Optimum free-ligand pressure for an adduct-forming precursor

Student: Take a solid nickel diketonate ML as a precursor and let pyridine, B, bind to its vapour as MLB_q. Each adduct molecule carries one nickel atom, so more pyridine should put more nickel into the gas. Why not raise the pyridine pressure without limit?

Lecturer: Because the adduct can also form a solid, and that solid caps the adduct pressure. I will show that the total metal pressure peaks at the ligand pressure where the two solids coexist. L stands for all the diketonate ligands on one nickel atom, and q is a positive integer. Here are the premises.

(a) The temperature T is fixed and the gas is ideal. Each gas species i has μᵢ = μᵢ° + RT ln(pᵢ/p°), where p° is the standard pressure.

(b) The metal-bearing gas species are ML and MLB_q. They are in equilibrium with each other and with free B.

(c) The condensed phases that can form are pure solid ML and pure solid MLB_q. Their molar Gibbs energies g_M and g_A depend on T alone. The ligand does not condense.

(d) There is enough metal that at least one of the two solids remains at equilibrium.

I write x for the pressure of ML, y for that of MLB_q and p for that of free B. The quantity to be maximised is P = x + y, because each of the two molecules holds one metal atom.

Student: Then start with the gas. How are x and y tied together?

Lecturer: By the reaction ML(g) + q B(g) ⇌ MLB_q(g). At equilibrium the chemical potentials satisfy

μ_A = μ_M + q μ_B.

Insert premise (a) and collect the logarithms:

RT ln[(y/p°) / ((x/p°)(p/p°)^q)] = −(μ_A° − μ_M° − q μ_B°).

The right side depends on T alone. Call it RT ln K°, and define K = K°/(p°)^q. Then

y = K x p^q.   (1)

K has the unit of pressure to the power −q.

Student: That supports my side. At fixed x, y grows as p^q.

Lecturer: At fixed x, yes. So we must find what fixes x. Move a small amount dn of ML from the vapour to solid ML. At given temperature and total pressure the Gibbs energy changes by (g_M − μ_M) dn. If μ_M exceeded g_M, this change would be negative and the state would not be an equilibrium. Hence μ_M ≤ g_M. If solid ML is present, the reverse transfer is possible too, and it demands μ_M ≥ g_M. The two conditions together give equality.

In terms of pressure, define p₀ by g_M = μ_M° + RT ln(p₀/p°). This is the saturation pressure of ML over its own solid. The logarithm is increasing, so

x ≤ p₀, with equality when solid ML is present.   (2)

The same argument holds for the adduct. Define s by g_A = μ_A° + RT ln(s/p°). Then

y ≤ s, with equality when solid MLB_q is present.   (3)

Student: You have two inequalities and one equation. That does not yet give a value for x.

Lecturer: Premise (d) supplies the rest. Put (1) into (3), which gives K x p^q ≤ s. So x has two upper bounds, p₀ and s/(K p^q). At least one solid is present, so at least one bound is reached. It has to be the smaller one, since reaching a larger one would break the smaller. Therefore

x = min[p₀, s/(K p^q)].   (4)

The first bound is constant and the second falls as p rises. They are equal at one ligand pressure b, given by

b^q = s/(K p₀), or s = K p₀ b^q.   (5)

Student: So below b the first bound is the smaller, and above b the second?

Lecturer: Yes, and that gives the two branches.

For p ≤ b we have x = p₀ and, from (1), y = K p₀ p^q. Hence

P = p₀ (1 + K p^q).   (6)

For p ≥ b we have y = s, and x = s/(K p^q) = p₀ (b/p)^q after using (5). Hence

P = K p₀ b^q + p₀ (b/p)^q.   (7)

At p = b both expressions give p₀ + K p₀ b^q = p₀ + s, so P is continuous there.

Student: You call b the threshold of the solid adduct, but you found it from vapour pressures. Why should it be the ligand pressure at which solid ML turns into solid MLB_q?

Lecturer: Compute the Gibbs energy of ML(s) + q B(g) → MLB_q(s) at ligand pressure p:

ΔG = g_A − g_M − q μ_B.

Insert the definitions of s and p₀ and premise (a):

ΔG = (μ_A° − μ_M° − q μ_B°) + RT ln(s/p₀) − q RT ln(p/p°).

The bracket equals −RT ln K°, and K° = K (p°)^q. The standard pressure cancels, which leaves

ΔG = RT ln[s/(K p₀ p^q)] = q RT ln(b/p).   (8)

For p < b this is positive, so solid ML is the stable solid. For p > b it is negative, so solid MLB_q is. At p = b the two solids can coexist. The vapour route and the solid route give the same threshold.

Student: Now the maximum. Show me that it cannot lie somewhere else.

Lecturer: Add (2) and (3):

P = x + y ≤ p₀ + s.   (9)

This bound holds at every p. Equality needs x = p₀ and y = s together. Equation (1) then requires K p₀ p^q = s, which is p = b. Conversely, at p = b the branches give P = p₀ + s. So the bound is reached at b and at no other ligand pressure:

p_opt = b = [s/(K p₀)]^(1/q),   P_max = p₀ + s = p₀ (1 + K b^q).   (10)

Student: I would have set dP/dp to zero. When I differentiate (6) I get q K p₀ p^(q−1), and that is not zero at b.

Lecturer: The zero-slope condition applies to a maximum at which the function is differentiable. P has a kink at b. Differentiate both branches:

for p < b: dP/dp = q K p₀ p^(q−1) > 0,

for p > b: dP/dp = −q p₀ b^q / p^(q+1) < 0.

P rises up to b and falls beyond it, which confirms the peak. As p approaches b, the slope tends to +q s/b from below and to −q p₀/b from above. The sum p₀ + s is positive, so the two slopes differ.

Student: Something still bothers me about the upper branch. Adding ligand there pushes the gas reaction towards the adduct. How can that reduce the metal in the gas?

Lecturer: Above b the adduct pressure is pinned at s by its own solid. More ligand cannot raise y, so (1) can be satisfied by lowering x. The ML that disappears from the gas ends up in solid adduct. For large p the ML contribution vanishes and P tends to s.

Student: And if the solid adduct is less volatile than solid ML, so that s < p₀? Then the ligand looks like a bad idea altogether.

Lecturer: The proof of (10) did not compare s with p₀, so the peak is still at b and still exceeds p₀ by s. What changes is the far side. P then tends to s, which is below the value p₀ of the bare solid. Such a precursor gains from ligand at b and loses from a large excess.

Student: Then the ratio s/p₀ must tell me which dosing error hurts more.

Lecturer: It does. Compare a ligand pressure that is too low by a factor u, with 0 < u < 1, and one that is too high by the same factor. From (6) and (5), P(ub) = p₀ + s u^q. From (7), P(b/u) = s + p₀ u^q. Subtract:

P(b/u) − P(ub) = (s − p₀)(1 − u^q).   (11)

The second factor is positive. If s > p₀, too much ligand leaves more metal in the gas than too little by the same factor. If s < p₀, the order is reversed.

Student: Suppose q = 2. Pyridine molecules bind one after the other, so why should there be no MLB in the vapour? You excluded it by decree in premise (b).

Lecturer: Let us relax that premise. Add a gas species MLB_j with 0 < j < q and with pressure K_j x p^j, where K_j is its formation constant from ML and B. Keep the list of solids as it was. Equations (2) to (5) do not involve the new species, so x is still given by (4). The new contribution to the metal pressure is

K_j p₀ p^j for p ≤ b, and K_j p₀ b^q p^(j−q) for p ≥ b.

The first expression rises with p. The second falls, because j − q is negative. The extra term therefore peaks at b as well. The optimum pressure stays at b, and the peak value grows by K_j p₀ b^j.

Student: And with j larger than q?

Lecturer: Then j − q is positive, and the second expression grows without bound as p rises. In that case b cannot be the maximum over all p. The result thus needs a solid adduct that holds at least as many ligands per metal atom as any adduct in the vapour.

Student: If I find b at one temperature, may I keep it when I heat the source?

Lecturer: Set ΔG° = g_A − g_M − q μ_B°, the standard Gibbs energy of ligand uptake by the solid. Equation (8) with p = p° gives

ln(b/p°) = ΔG°/(q RT).

The Gibbs–Helmholtz relation, d(ΔG°/T)/dT = −ΔH°/T², then yields

d ln b/dT = −ΔH°/(q R T²).   (12)

If uptake releases heat, ΔH° is negative and b rises with temperature. The ligand pressure has to be raised along with it.

Student: One more objection. I do not set the free pressure p. I put a weighed amount of pyridine into a vessel, and part of it ends up bound. Do I have to hit b by luck?

Lecturer: In a closed vessel the two solids hold p at b for you. Let V be the volume open to the gas, n_M the total moles of metal and n_B the total moles of ligand B, free and bound. Let r be the moles of solid ML and a the moles of solid adduct. The balances are

n_M = (x + y)V/(RT) + r + a,

n_B = (p + q y)V/(RT) + q a.

Suppose both solids are present. Then (2) and (3) are equalities, so x = p₀, y = s and p = b. The ligand balance gives

a = (n_B − n₁)/q, with n₁ = (b + q s)V/(RT).   (13)

The condition a ≥ 0 requires n_B ≥ n₁. The metal balance gives r = n_M − (p₀ + s)V/(RT) − a, and r ≥ 0 requires

n_B ≤ n₂, with n₂ = q n_M + (b − q p₀)V/(RT).   (14)

The range from n₁ to n₂ has a positive width when n_M > (p₀ + s)V/(RT), which means that there is more metal than the gas can hold at the peak.

Student: So any amount between n₁ and n₂ gives the same free pressure?

Lecturer: Yes. Extra ligand inside this window converts solid ML into solid adduct and leaves the gas unchanged. The metal pressure stays at p₀ + s throughout.

Student: And outside the window?

Lecturer: Take n_B < n₁ first. Solid adduct would imply y = s and p ≥ b, hence n_B ≥ n₁, a contradiction. So a = 0, and solid ML is the solid that remains. The ligand in the gas is then (p + q K p₀ p^q)V/(RT). This rises with p and equals n₁ at p = b, so p < b.

Now take n_B > n₂. Eliminate y and a from the two balances:

n_B = pV/(RT) + q [n_M − r − xV/(RT)].

If solid ML were present, we would have x = p₀ and p ≤ b, and the right side would be at most n₂. That is a contradiction, so r = 0 and solid adduct remains, with p ≥ b. At p = b the right side would equal n₂, so p > b. Both sides of the window therefore lie off the peak.

Student: Give me numbers for nickel and pyridine.

Lecturer: We take a model nickel diketonate with pyridine as B, at 400 K. Its parameters are assumed, so the results belong to the model and not to a particular compound. I assume q = 2, a saturation pressure p₀ = 5 Pa for solid ML, s = 40 Pa for the solid adduct, and K = 2 × 10⁻⁵ Pa⁻² for the gas reaction. I also assume that pyridine stays gaseous at the pressures used.

Student: Then (10) gives b = √[s/(K p₀)] = 632 Pa. The peak is P_max = p₀ + s = 45 Pa, which is 9 times the pressure over ligand-free ML.

Lecturer: Now test both sides of it with (6) and (7), all pressures in Pa:

Free pyridine 316 (b/2): ML 5, adduct 10, total 15.00
Free pyridine 632 (b): ML 5, adduct 40, total 45.00
Free pyridine 1260 (2b): ML 1.25, adduct 40, total 41.25

Student: Both neighbours are lower. The high side exceeds the low side by 26.25 Pa, which is (s − p₀)(1 − 1/4) from (11). In this model s > p₀, so overdosing by a factor of two costs less than underdosing by that factor.

Too much pyridine is compared with too little by the same factor in the plot of P, with p₀ = 5 Pa, s = 40 Pa and b = 632 Pa held fixed at 400 K. Both curves start at the peak of 45 Pa, where the factor is 1, and fall as the dosing error grows. The overdosed vapour levels off towards s, while the underdosed one drops towards p₀.

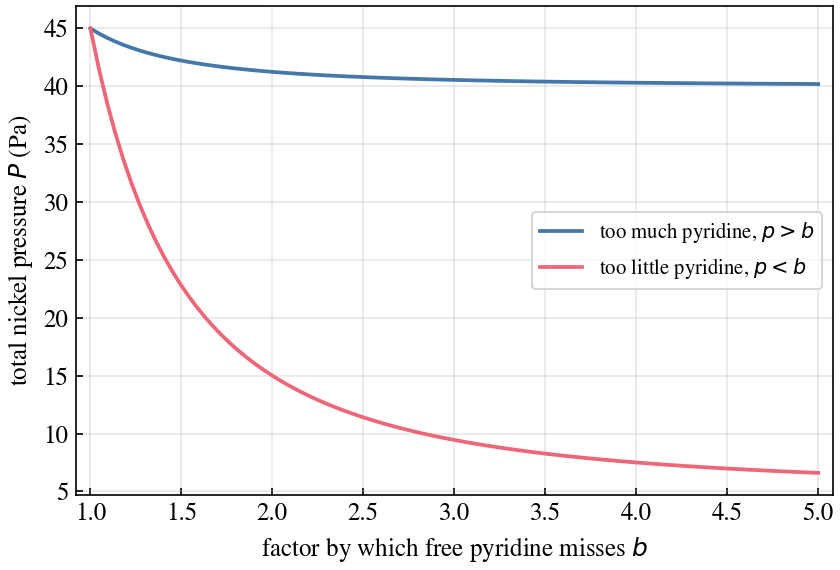

Lecturer: Now close the vessel. Let the gas volume be 1000 cm³ and the charge 0.001 mol of nickel as ML. Equations (13) and (14) give n₁ = 2.14 × 10⁻⁴ mol and n₂ = 0.00219 mol of pyridine.

Student: I add 0.001 mol of pyridine, which lies between the two. By (13), 3.93 × 10⁻⁴ mol of solid adduct forms, and 5.94 × 10⁻⁴ mol of solid ML is left. Both solids are present, so the free pyridine stands at 632 Pa and the nickel-bearing vapour at its maximum of 45 Pa.